STUDENT: A sinusoidal voltage with zero mean drives the source of a silicon transistor, and the drain is open. Why should a dc voltage appear at the drain?

LECTURER: Because the channel conducts better in one half of the cycle. Take a model n-channel device: an undoped silicon film with one gate and no body contact. Let x run from source to drain, and let φ be the electron quasi-Fermi potential in volts. The gate voltage V_G is constant, and the sheet conductivity σ depends on the local voltage u = V_G − φ alone. With ωτ ≪ 1, where τ is the momentum relaxation time, I drop carrier inertia. The current per width is then

j = −σ ∂φ/∂x = σ(u) ∂u/∂x.

In the periodic state the stored charge returns after each cycle, so the mean current ⟨j⟩ is the same at every x. The open drain makes it zero. Define S by dS/du = σ. Then ⟨j⟩ = d⟨S⟩/dx = 0, and ⟨S⟩ is equal at both ends.

STUDENT: But the drain sees the ac signal too.

LECTURER: My next premise removes it: the channel is much longer than the ac penetration depth, so I set the ac voltage at the drain to zero. There u = V + δ, with V the dc gate-to-source voltage. At the source u = V + U_a cos ωt. Hence

S(V + δ) = ⟨S(V + U_a cos ωt)⟩.

Since ⟨cos²ωt⟩ = 1/2, the terms of order U_a² give σδ = (U_a²/4) dσ/dV, or

δ = (U_a²/4) d(ln σ)/dV.

As φ = V_G − u, a positive δ puts the drain below the source by δ. Above threshold at constant mobility, σ is proportional to the gate swing U₀, and δ = U_a²/(4U₀).

STUDENT: Below threshold I'd just use the Boltzmann factor. At 77 K, kT/q is 6.64 mV, and that fixes the slope.

LECTURER: Not if traps take part of the gate charge. Let ψ be the film potential, C_ox the gate capacitance and C_it the trap capacitance, both per area. Suppose the traps follow the signal and mobile charge is left out of the balance:

C_ox(V_G − ψ) = C_it(ψ − φ) + constant.

Therefore ψ − φ = u/η + constant, with η = 1 + C_it/C_ox. Boltzmann statistics and constant mobility give σ ∝ exp(u/v), where v = ηkT/q. The law becomes

δ = U_a²/(4v) = qU_a²/(4ηkT).

STUDENT: One reading of δ, two unknowns, η and U_a. That can't be solved.

LECTURER: So we add a dc measurement. These rounded values are made for the exercise, with independent standard errors:

Temperature: 77 ± 0.5 K
Gate step ΔV, below threshold: 40 ± 0.2 mV
Drain current before the step, I₁: 2.10 nA ± 3%
Drain current after the step, I₂: 205 nA ± 3%
Open-drain reading δ, within the same gate range: 0.118 ± 0.002 mV

The two currents are taken without ac drive, at the same drain bias.

STUDENT: Doesn't that bias spoil the slope?

LECTURER: No. The dc current is proportional to the difference of S between the ends. Both terms scale as exp(V/v), so the bias cancels from the ratio:

v = ΔV/ln(I₂/I₁) = 8.73 mV
η = qv/(kT) = 1.316
U_a = 2√(vδ) = 2.030 mV

STUDENT: And the errors? Two currents at 3% each look bad.

LECTURER: The logarithm divides them. Write ℓ = ln(I₂/I₁) and r for a relative standard error. To first order, dv/v = dΔV/ΔV − (dI₂/I₂ − dI₁/I₁)/ℓ. Independent errors add in squares:

r_v² = r_ΔV² + 2r_I²/ℓ², so r_v = 1.1%
r_η² = r_v² + r_T², so η = 1.316 ± 0.016
r_U² = (r_v² + r_δ²)/4, so U_a = 2.030 ± 0.020 mV

STUDENT: Then I can treat η and U_a as independent results.

LECTURER: You can't: both contain v. Their relative covariance is r_v²/2, which gives a correlation coefficient of 0.45.

STUDENT: You also cut the expansion at U_a². Perhaps that error is larger than your error bar.

LECTURER: Check it. For the exponential σ the average can be done in full: exp(δ/v) = ⟨exp((U_a/v) cos ωt)⟩ = I₀(U_a/v), with I₀ the modified Bessel function. Solving for U_a raises it by 0.0034 mV, less than its standard error.

Cutting the expansion at U_a² replaces δ = v ln I₀(U_a/v) by δ = U_a²/(4v); both are plotted against U_a, with v fixed at 8.73 mV. At the reading of 0.118 mV the two curves are indistinguishable. They separate visibly only when U_a exceeds v, where the cut expansion gives too large a δ.

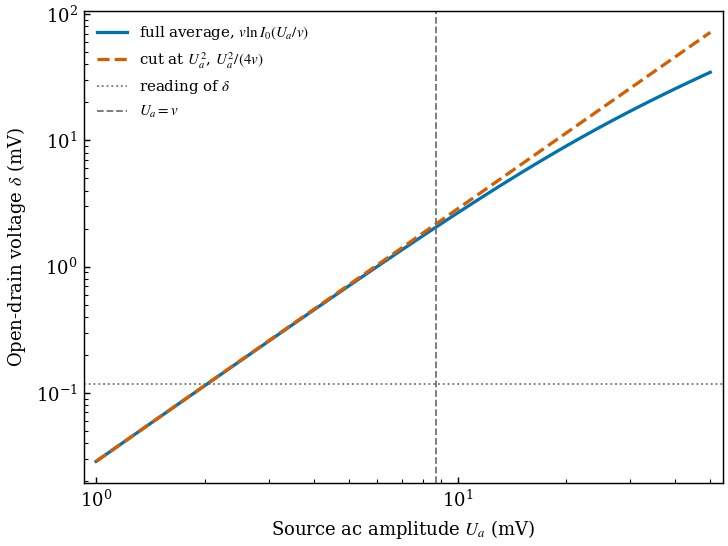

STUDENT: So the traps are known as well as η is?

LECTURER: In absolute terms. C_it/C_ox = η − 1 = 0.316 ± 0.016. The subtraction leaves the error unchanged but shrinks the value, so the relative error grows from 1.2% to 5.2%.